\section*{Two Frenkel pairs in a closed germanium nanocrystal}

With $N$ interstitials and $N$ vacancies well mixed in a volume $W$, I want the mean time until the last pair has annihilated. The claim to be examined is
\begin{equation}
\langle T_N\rangle=\frac{W}{k}\sum_{n=1}^{N}\frac{1}{n^{2}}<\frac{\pi^{2}W}{6k},
\label{claim}
\end{equation}
while the deterministic rate equation leaves a positive number of defects at every finite time. I solve $N=2$ completely and then compare it with general $N$.

\subsection*{Premises and conventions}

The walls reflect both species, so no defect is lost at the surface. No defects are generated, defects of one species do not react with each other, and the temperature is constant. Mutual annihilation is then the one process that changes the counts, and the numbers of interstitials and vacancies stay equal. I call this common number $n$.

The rate constant $k$ is defined by the bulk law $dC_I/dt=-k\,C_IC_V$, with concentrations counted per volume. In a well-mixed volume $W$, each interstitial--vacancy pair therefore reacts with probability per unit time
\begin{equation}
\kappa=\frac{k}{W}.
\end{equation}
The two partners belong to different species, so no factor $1/2$ appears. I measure time by $\tau=\kappa t$.

For numbers I take a model spherical nanocrystal of diameter $d=8$~nm. I assume $k=1000$~nm$^3$/s and, for each species, a diffusivity $D=10000$~nm$^2$/s. The times below are results of this model and not measured properties of germanium. The volume is $W=\pi d^3/6=268$~nm$^3$, which gives $\kappa=3.73$~s$^{-1}$ and $1/\kappa=0.268$~s.

Complete mixing is a premise, and I compare it with the assumed diffusivity. In a reflecting sphere the slowest nonuniform diffusion mode has angular momentum 1 and radial part $j_1(2xr/d)$. Zero flux at the wall requires $j_1'(x)=0$, that is,
\begin{equation}
(x^2-2)\sin x+2x\cos x=0 .
\end{equation}
The first positive root is $x=2.08$, and the mode decays at the rate $\lambda=4Dx^2/d^2=2710$~s$^{-1}$. This is 181 times $4\kappa$, the largest total reaction rate in the two-pair model.

\subsection*{Why two pairs are the smallest useful case}

For $N=1$ the sum has a single term, and $n^2=n$ in both accessible states. That case cannot distinguish a rate proportional to the number of defects from one proportional to the number of possible interstitial--vacancy pairings. Two pairs can.

I label the interstitials $I_1,I_2$ and the vacancies $V_1,V_2$. The full configuration has four possible reactions: $I_1V_1$, $I_1V_2$, $I_2V_1$ and $I_2V_2$. Each has rate $\kappa$ and leaves one interstitial and one vacancy. Whichever two remain, they annihilate at rate $\kappa$. The four intermediate configurations can therefore be combined into one state without losing information about $n$:
\begin{equation}
2\ \xrightarrow{\;4\kappa\;}\ 1\ \xrightarrow{\;\kappa\;}\ 0 .
\label{chain}
\end{equation}

\subsection*{Closed solution}

Let $p_n(\tau)$ be the probability that $n$ pairs remain. From (\ref{chain}),
\begin{equation}
\frac{dp_2}{d\tau}=-4p_2,\qquad
\frac{dp_1}{d\tau}=4p_2-p_1,\qquad
\frac{dp_0}{d\tau}=p_1 ,
\end{equation}
with $p_2(0)=1$ and $p_1(0)=p_0(0)=0$. The first equation gives $p_2=e^{-4\tau}$. Multiplying the second by $e^{\tau}$ turns it into $d(e^{\tau}p_1)/d\tau=4e^{-3\tau}$, and hence
\begin{equation}
p_1=\frac43\left(e^{-\tau}-e^{-4\tau}\right).
\end{equation}
The probability that annihilation is still incomplete is
\begin{equation}
S_2(\tau)=p_1+p_2=\frac{4e^{-\tau}-e^{-4\tau}}{3}.
\label{survival}
\end{equation}

For a nonnegative random time, the mean is the integral of the survival probability. Therefore
\begin{equation}
\kappa\langle T_2\rangle=\int_0^\infty S_2\,d\tau
=\frac43-\frac1{12}=\frac54=1+\frac14 .
\label{mean2}
\end{equation}
This is the sum in (\ref{claim}) for $N=2$. In the model crystal, $\langle T_2\rangle=0.335$~s. The last pair contributes 1 to the scaled mean and the first reaction contributes $1/4$, so four fifths of the mean time is spent waiting for the last pair.

The second moment is $\kappa^2\langle T_2^2\rangle=\int_0^\infty2\tau S_2\,d\tau=21/8$. The variance is thus
\begin{equation}
\kappa^2\,\mathrm{Var}(T_2)=\frac{21}{8}-\frac{25}{16}=\frac{17}{16},
\end{equation}
and the standard deviation is 0.276~s.

A finite mean implies that annihilation finishes in finite time with probability one. It does not set a latest finishing time for individual crystals, because (\ref{survival}) is positive for every finite $\tau$. At the mean completion time, the probability of incomplete annihilation is 0.380. It falls to 0.01 at $t=1.31$~s.

\subsection*{The rate equation for the same crystal}

I write $\nu(\tau)$ for the continuous pair number of the deterministic description. It obeys
\begin{equation}
\frac{d\nu}{d\tau}=-\nu^2,\qquad \nu(0)=N,\qquad
\nu(\tau)=\frac{N}{1+N\tau}.
\label{det}
\end{equation}
The time to reach a chosen value $\nu$ between 0 and $N$ is $\tau=1/\nu-1/N$, which diverges as $\nu\to0$. The equation has no finite completion time.

The stochastic mean for two pairs is
\begin{equation}
m(\tau)=2p_2+p_1=\frac43e^{-\tau}+\frac23e^{-4\tau}.
\end{equation}
At $\tau=5/4$ it equals 0.386, whereas the rate equation gives $\nu=4/7=0.571$. At the later time when the probability of incomplete annihilation is 0.01, the rate equation still gives $\nu=0.185$.

The difference can be located in one step. The probability equations give
\begin{equation}
\frac{dm}{d\tau}=-(4p_2+p_1)=-\langle n^2\rangle
=-m^2-\mathrm{Var}(n).
\label{moment}
\end{equation}
The deterministic equation drops the variance. Late in the process the occupied states are mainly $n=0$ and $n=1$, for which $n^2=n$. In the closed solution, $\langle n^2\rangle/m\to1$ as $\tau\to\infty$. The mean then decays exponentially, while $\nu$ approaches $1/\tau$.

Scaled time $\tau$ runs along the horizontal axis of the figure, which shows $m$ and $\nu$ on a logarithmic scale for $N=2$. Both curves start at two pairs, but $m$ soon falls below $\nu$ and becomes a straight line, the mark of exponential decay. The rate equation flattens instead, and the gap between the two keeps widening after the mean completion time $\tau=5/4$.

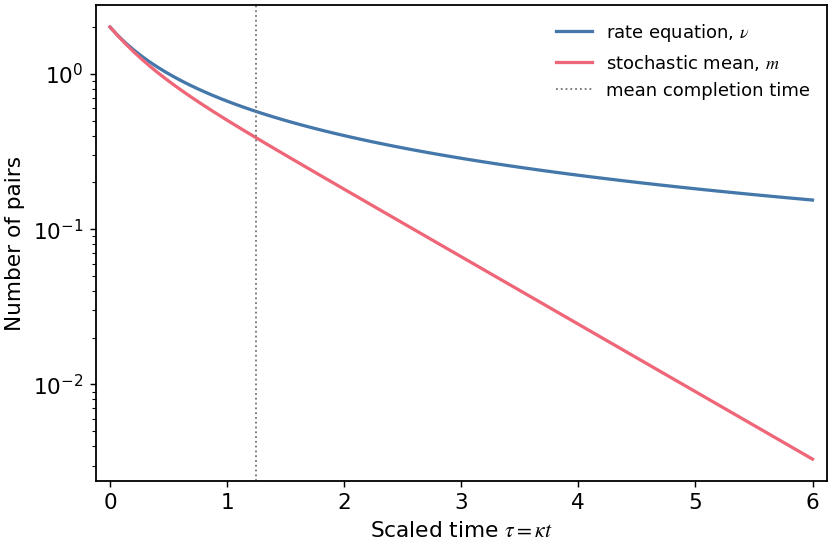

The sign of the difference follows for every $N$. Each reaction lowers $n$ by one at the total scaled rate $n^2$, so $dm/d\tau=-\langle n^2\rangle$ holds generally. Since $\langle n^2\rangle\ge m^2$,
\begin{equation}
\frac{d}{d\tau}\frac1m=\frac{\langle n^2\rangle}{m^2}\ge1
\quad\Longrightarrow\quad
m(\tau)\le\frac{N}{1+N\tau}.
\end{equation}
The rate equation therefore gives an upper bound on the mean number of surviving pairs.

\subsection*{General number of pairs}

With $n$ interstitials and $n$ vacancies there are $n^2$ possible reactions, each with rate $\kappa$. The waiting time in state $n$ is exponential with mean $1/(\kappa n^2)$. After it the process enters state $n-1$ without memory of the earlier waiting time. The mean remaining time $t_n$ satisfies
\begin{equation}
t_n=\frac1{\kappa n^2}+t_{n-1},\qquad t_0=0 .
\end{equation}
Adding these equations from $n=1$ to $N$ gives
\begin{equation}
\kappa\langle T_N\rangle=H_N\equiv\sum_{n=1}^{N}\frac1{n^2}.
\end{equation}
All terms are positive and the infinite sum is $\pi^2/6$, which proves the upper bound in (\ref{claim}).

A lower bound comes from $b_N=H_N+1/N$. Its change is
\begin{equation}
b_{N+1}-b_N=\frac1{(N+1)^2}-\frac1{N(N+1)}
=-\frac1{N(N+1)^2}<0 .
\end{equation}
Thus $b_N$ decreases towards $\pi^2/6$, and
\begin{equation}
\frac{\pi^2}{6}-\frac1N<\kappa\langle T_N\rangle<\frac{\pi^2}{6}.
\label{sandwich}
\end{equation}
The same quantity fixes the deterministic pair number at the stochastic mean completion time. Substitution of $\tau=H_N$ in (\ref{det}) gives $\nu=1/b_N$, which increases with $N$ towards $6/\pi^2$. At that time the rate equation always retains less than one pair, but never zero.

For the assumed $k$ and the given volume, the values are:
\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $\kappa\langle T_N\rangle$ & $\langle T_N\rangle$ (s) & $\nu$ at $\langle T_N\rangle$\\
\hline
1 & 1 & 0.268 & 0.500\\
2 & 1.25 & 0.335 & 0.571\\
3 & 1.36 & 0.365 & 0.590\\
10 & 1.55 & 0.415 & 0.606\\
$N\to\infty$ & 1.64 & 0.441 & 0.608\\
\hline
\end{tabular}
\end{center}
The last three rows continue the well-mixed stochastic model with the same $\kappa$; the comparison with $\lambda$ above was made for two pairs. Two pairs already give 76.0\% of the limiting mean. The final pair contributes the fraction $1/H_N$ of the mean, which exceeds $6/\pi^2$ for every finite $N$.

\subsection*{The full distribution as a further comparison}

The waiting times are independent, so the Laplace transform of the completion-time density in $\tau$ is $\prod_{n=1}^{N}n^2/(n^2+s)$. Its poles are distinct. Partial fractions and inversion give the survival probability
\begin{equation}
S_N(\tau)=\sum_{n=1}^{N}A_n e^{-n^2\tau},\qquad
A_n=\prod_{\substack{m=1\\m\ne n}}^{N}\frac{m^2}{m^2-n^2}.
\end{equation}
In the denominator, the factors $m-n$ multiply to $(-1)^{n-1}(n-1)!(N-n)!$, and the factors $m+n$ multiply to $(N+n)!/(2n\,n!)$. The numerator is $(N!)^2/n^2$. Hence
\begin{equation}
A_n=\frac{2(-1)^{n-1}(N!)^2}{(N-n)!\,(N+n)!}.
\label{weights}
\end{equation}
For $N=2$ this gives $A_1=4/3$ and $A_2=-1/3$, in agreement with (\ref{survival}). For general $N$, the leading late-time term is $2N e^{-\tau}/(N+1)$. Its decay rate is $\kappa$ for every $N$, because the last remaining pair controls the tail.

\subsection*{Dependence on volume}

At fixed $N$ and $k$, $\langle T_N\rangle$ is proportional to $W$. Doubling the diameter multiplies it by eight, provided the mixing premise is retained. At fixed initial concentration $C=N/W$, enlarging the crystal raises $N$ as well, and (\ref{sandwich}) gives
\begin{equation}
\frac{\pi^2W}{6k}-\frac1{kC}<\langle T_N\rangle<\frac{\pi^2W}{6k}.
\end{equation}
The mean completion time therefore diverges as $W\to\infty$ at fixed $C$. The finite completion time belongs to a finite volume with an integer number of defects, and the two-pair chain (\ref{chain}) contains both ingredients.